## Minimum getter thickness for complete interlayer scavenging

### Problem

A gate stack consists of a silicon substrate, an SiO$_2$ interlayer, a high-permittivity oxide and a titanium getter, in this order. During an anneal the interlayer gives up its oxygen, which crosses the high-permittivity oxide and dissolves in the getter. The getter must be thick enough to take up all the oxygen of the interlayer.

The stack is treated as a model. Its material parameters are assumed, and the results are those of the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Interlayer thickness | $s$ | 1 nm | given |
| Anneal temperature | $T$ | 800 K | given |
| SiO$_2$ formula units per volume | $n_{\rm ox}$ | 2.2 × 10²² cm$^{-3}$ | assumed |
| Metal atoms per volume, as deposited | $n_M$ | 5.5 × 10²² cm$^{-3}$ | assumed |
| Largest O-to-metal atomic ratio in the getter | $x_{\max}$ | 0.5 | assumed |
| Free energy of formation per SiO$_2$ unit at $T$ | $G_f$ | −8.0 eV | assumed |
| Site energy of oxygen in the getter | $\varepsilon$ | −5.6 eV | assumed |
| Repulsion parameter of dissolved oxygen | $w$ | 0.6 eV | assumed |

The following premises hold throughout, except where a part changes them.

* The layers are laterally uniform, and no oxygen enters from or escapes to the surroundings.
* The high-permittivity oxide holds the same amount of oxygen before and after the anneal.
* The released silicon joins the substrate as pure silicon.
* The getter is free of oxygen as deposited. It remains a single solution of uniform composition, with an O-to-metal ratio $x$ between 0 and $x_{\max}$.
* The anneal lasts until the stack has reached equilibrium under these constraints. Interface energies and elastic energies are left out of the model.

Free energies refer to pure silicon, the pure getter metal and O$_2$ gas at standard pressure, all at $T$. The chemical potential of oxygen, $\mu$, is counted per O atom from one half of an O$_2$ molecule in that gas. The free energy of the getter per metal atom is

$$g(x)=\varepsilon x+\frac{w}{2}x^2+k_BT\left[x\ln x+(1-x)\ln(1-x)\right].$$

This form assigns one interstitial oxygen site to each metal atom.

**(a)** Derive the minimum getter thickness for complete removal of the interlayer, and evaluate it.

**(b)** Show that the free energy of the model drives the removal to completion at this thickness.

**(c)** A getter of thickness 1.2 nm is deposited instead. Find the thickness of the interlayer that remains.

**(d)** The getter now contains oxygen at an assumed ratio $x_0$ = 0.05 as deposited. In addition, all released silicon enters the getter and forms a silicide MSi$_2$, where M is the getter metal. The silicide holds no oxygen. Find the new minimum thickness, taking complete reaction as a premise.

**(e)** Return to the premises of (a), but replace the getter by one that binds oxygen more weakly, with an assumed site energy $\varepsilon'$ = −4.2 eV. All other parameters stay the same. Find the minimum thickness, and find the interlayer that remains if the thickness from (a) is used.

### Solution

#### (a) Oxygen balance

Consider an area $A$ of the stack. The interlayer has the volume $As$ and contains $An_{\rm ox}s$ formula units. Each formula unit contains two oxygen atoms, so the number of oxygen atoms per area is

$$\Gamma_{\rm O}=2n_{\rm ox}s .$$

With the data,

$\Gamma_{\rm O}$ = 2 × (2.2 × 10²² cm$^{-3}$) × (1 nm) = 4.40 × 10¹⁵ cm$^{-2}$,

where 1 nm = 10$^{-7}$ cm.

A getter of as-deposited thickness $t_M$ contains $n_Mt_M$ metal atoms per area. This number stays fixed when the metal takes up oxygen, even if the layer swells. The thickness and the number density must therefore both refer to the as-deposited state.

Let $y$ be the largest additional O-to-metal ratio that the getter can accept. The getter can then take up at most $y\,n_Mt_M$ oxygen atoms per area. Complete removal requires this capacity to be at least $\Gamma_{\rm O}$:

$$y\,n_Mt_M\ge 2n_{\rm ox}s .$$

Division by $y\,n_M$ gives

$$\boxed{\,t_M\ge t_{\min}=\frac{2\,s\,n_{\rm ox}}{y\,n_M}\,}$$

The units of the two number densities cancel, and the result carries the unit of $s$. The factor 2 is the number of oxygen atoms per SiO$_2$ unit, since $n_{\rm ox}$ counts formula units.

The getter starts without oxygen, so the composition limit allows $y=x_{\max}$. Part (b) shows that the free energy sets no lower limit. Hence

$t_{\min}$ = 2 × (1 nm) × (2.2 × 10²² cm$^{-3}$) / [0.5 × (5.5 × 10²² cm$^{-3}$)] = 1.60 nm.

#### (b) Free energy of the removal

The oxygen balance states how much oxygen the getter can hold. The free energy decides whether the oxygen leaves the SiO$_2$.

Let $N_0=n_{\rm ox}s$ be the initial number of SiO$_2$ units per area and $N_M=n_Mt_M$ the number of metal atoms per area. After $\xi$ SiO$_2$ units per area have been removed, the getter has the composition

$$x=\frac{2\xi}{N_M}.$$

The released silicon is in its reference state and contributes zero. The free energy per area is therefore

$$G(\xi)=N_M\,g\!\left(\frac{2\xi}{N_M}\right)+(N_0-\xi)\,G_f .$$

Differentiation with respect to $\xi$ gives

$$\frac{dG}{d\xi}=2g'(x)-G_f=2\left[\mu(x)-\mu_{\rm ox}\right],\qquad \mu_{\rm ox}=\frac{G_f}{2},$$

where the chemical potential of oxygen in the getter is

$$\mu(x)=g'(x)=\varepsilon+wx+k_BT\ln\frac{x}{1-x}.$$

The quantity $\mu_{\rm ox}$ is the chemical potential of oxygen at which Si and SiO$_2$ coexist. With the data,

$\mu_{\rm ox}$ = (−8.0 eV)/2 = −4 eV.

Removal lowers the free energy as long as $\mu(x)<\mu_{\rm ox}$. The slope of the chemical potential is

$$\mu'(x)=w+\frac{k_BT}{x(1-x)}.$$

It is positive for $w>0$ and $0<x<1$, so $\mu$ rises throughout the removal. It is then sufficient to compare $\mu$ with $\mu_{\rm ox}$ at the final composition.

At the minimum thickness the final composition is $x_{\max}$. The thermal energy is $k_BT$ = 0.0689 eV, and

$\mu(x_{\max})$ = −5.30 eV.

This value lies below $\mu_{\rm ox}$. The last SiO$_2$ unit removed changes the free energy by

$2[\mu(x_{\max})-\mu_{\rm ox}]$ = −2.60 eV.

The change is negative, and every earlier unit gives a more negative one. The free energy thus falls over the whole removal, and its minimum lies at $\xi=N_0$, where no SiO$_2$ is left. The composition limit $x_{\max}$ determines $y$ for this getter.

The average change per SiO$_2$ unit follows from the difference between the final and initial free energies. Since $g(x)\to0$ as $x\to0$ and $N_M=2N_0/x_{\max}$,

$$\frac{\Delta G}{N_0}=\frac{2g(x_{\max})}{x_{\max}}-G_f .$$

Insertion of $g$ gives

$$\frac{\Delta G}{N_0}=2\varepsilon+w\,x_{\max}+2k_BT\left[\ln x_{\max}+\frac{1-x_{\max}}{x_{\max}}\ln(1-x_{\max})\right]-G_f .$$

The value is −3.09 eV per SiO$_2$ unit. Multiplication by $N_0$ = 2.20 × 10¹⁵ cm$^{-2}$ gives a free-energy change of −10.9 J m$^{-2}$ for the stack.

#### (c) Getter below the minimum thickness

The deposited thickness $t_M$ = 1.2 nm is smaller than $t_{\min}$. By part (b), oxygen transfer lowers the free energy at every composition up to $x_{\max}$. The getter therefore fills to $x_{\max}$, and the transfer stops there because the model admits no higher ratio.

Let $s_r$ be the thickness of the remaining SiO$_2$, taken as a uniform layer with unchanged $n_{\rm ox}$. Conservation of oxygen per area reads

$$2n_{\rm ox}s=2n_{\rm ox}s_r+x_{\max}n_Mt_M .$$

Solving for $s_r$ and using the definition of $t_{\min}$ gives

$$s_r=s-\frac{x_{\max}n_Mt_M}{2n_{\rm ox}}=s\left(1-\frac{t_M}{t_{\min}}\right),\qquad t_M\le t_{\min}.$$

With the data,

$s_r$ = (1 nm) × [1 − (1.2 nm)/(1.60 nm)] = 0.250 nm.

The remaining thickness falls linearly with the getter thickness. Its slope is $-s/t_{\min}$ = −0.625.

#### (d) Initial oxygen and silicide formation

Two changes enter the balance. The getter already holds $x_0n_Mt_M$ oxygen atoms per area, and part of the metal becomes bound in the silicide.

In MSi$_2$ one metal atom binds two silicon atoms. Each released silicon atom therefore binds $q=1/2$ metal atom. Complete removal releases $n_{\rm ox}s$ silicon atoms per area, which leaves

$$N_{\rm free}=n_Mt_M-q\,n_{\rm ox}s$$

metal atoms per area to hold oxygen. These atoms must accommodate the oxygen from the interlayer and all the oxygen initially in the getter, including the share that was dissolved in the metal now bound as silicide:

$$x_0n_Mt_M+2n_{\rm ox}s\le x_{\max}\left(n_Mt_M-q\,n_{\rm ox}s\right).$$

Collecting the terms in $t_M$ gives

$$(x_{\max}-x_0)\,n_Mt_M\ge(2+q\,x_{\max})\,n_{\rm ox}s .$$

For $x_0<x_{\max}$ the minimum thickness is

$$t_{\min}^{(d)}=\frac{(2+q\,x_{\max})\,s\,n_{\rm ox}}{(x_{\max}-x_0)\,n_M}.$$

For $q=0$ this is the formula of part (a) with $y=x_{\max}-x_0$. For $q=0$ and $x_0=0$ it gives the thickness found there. The data give

$t_{\min}^{(d)}$ = (2 + 0.5/2) × (1 nm) × (2.2 × 10²² cm$^{-3}$) / [(0.5 − 0.05) × (5.5 × 10²² cm$^{-3}$)] = 2 nm.

The two effects appear as separate factors:

$$\frac{t_{\min}^{(d)}}{t_{\min}}=\frac{x_{\max}}{x_{\max}-x_0}\left(1+\frac{q\,x_{\max}}{2}\right).$$

The initial oxygen contributes the factor 1.11, and the silicide contributes the factor 1.12.

#### (e) Getter with weaker binding

For the weaker getter the chemical potential of oxygen is

$$\mu_w(x)=\varepsilon'+wx+k_BT\ln\frac{x}{1-x}.$$

It rises with $x$, as in part (b). The transfer of oxygen ceases to lower the free energy at the ratio $x_e$ that satisfies

$$\varepsilon'+wx_e+k_BT\ln\frac{x_e}{1-x_e}=\frac{G_f}{2}.$$

The numerical solution is $x_e$ = 0.386. This ratio is below $x_{\max}$, so the getter reaches equilibrium with Si and SiO$_2$ before it reaches its composition limit. The additional ratio that it can accept from SiO$_2$ is $y=x_e$, and

$$t_{\min}^{(e)}=\frac{2\,s\,n_{\rm ox}}{x_e\,n_M}.$$

With the data,

$t_{\min}^{(e)}$ = 2 × (1 nm) × (2.2 × 10²² cm$^{-3}$) / [0.386 × (5.5 × 10²² cm$^{-3}$)] = 2.07 nm.

If the thickness $t_{\min}$ from part (a) is used, the getter takes up $x_en_Mt_{\min}$ oxygen atoms per area. The interlayer that remains has the thickness

$$s_r^{(e)}=s-\frac{x_en_Mt_{\min}}{2n_{\rm ox}}=s\left(1-\frac{x_e}{x_{\max}}\right),$$

which is 0.227 nm.

Parts (a) and (e) combine into one rule for $y$. If $x_e$ denotes the root of $\mu(x)=\mu_{\rm ox}$ for the getter in question, and if the released silicon joins the substrate, then

$$y=\min(x_{\max},x_e)-x_0 ,$$

provided that the right-hand side is positive. The composition limit applies to the getter of part (a), and the equilibrium with Si and SiO$_2$ applies to the getter of part (e).

The plot below shows the chemical potential of oxygen in the two getters as a function of $x$, up to the composition limit $x_{\max}$ = 0.5, with $T$ = 800 K and $w$ = 0.6 eV held fixed. The curve for part (a), with $\varepsilon$ = −5.6 eV, stays below $\mu_{\rm ox}$ up to this limit. The curve for part (e), with $\varepsilon'$ = −4.2 eV, crosses $\mu_{\rm ox}$ at $x_e$ = 0.386, before the limit is reached.

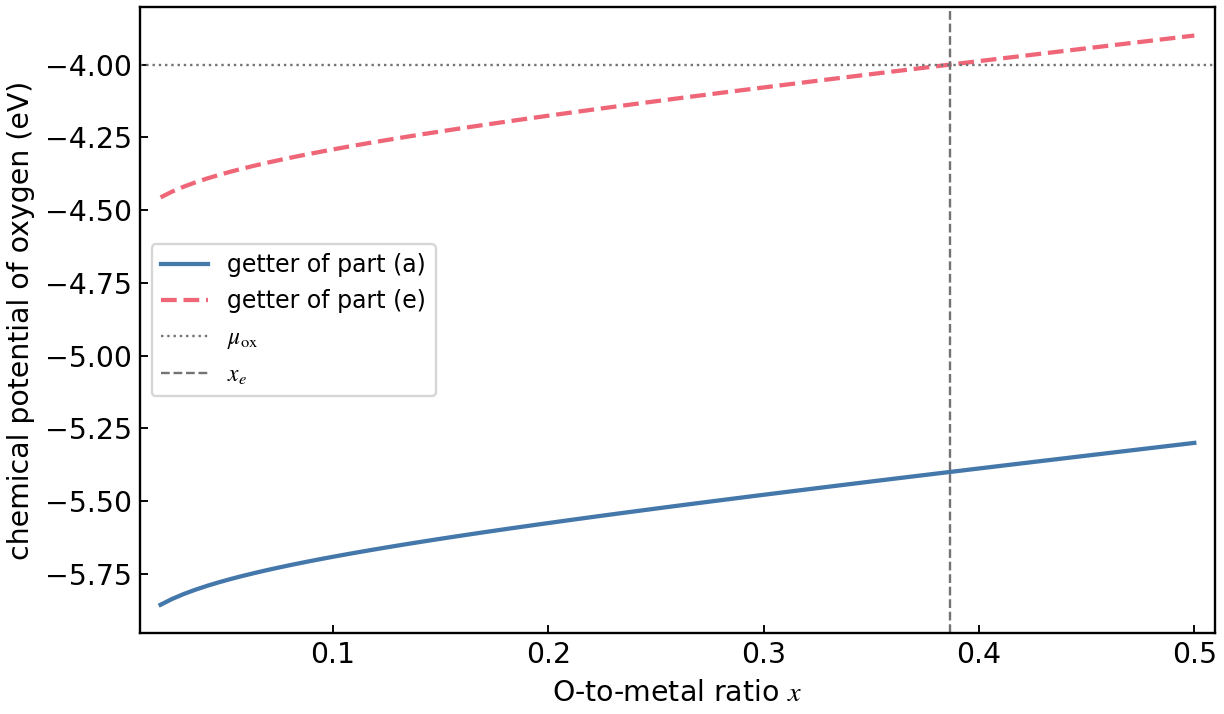

### Results

| Case | Minimum getter thickness |
|---|---|
| (a) Oxygen-free getter, silicon joins the substrate | 1.60 nm |
| (d) Initial oxygen in the getter, silicon forms MSi$_2$ | 2 nm |
| (e) Oxygen-free getter with weaker binding | 2.07 nm |

For the getter of part (a), a deposited thickness of 1.2 nm leaves 0.250 nm of SiO$_2$.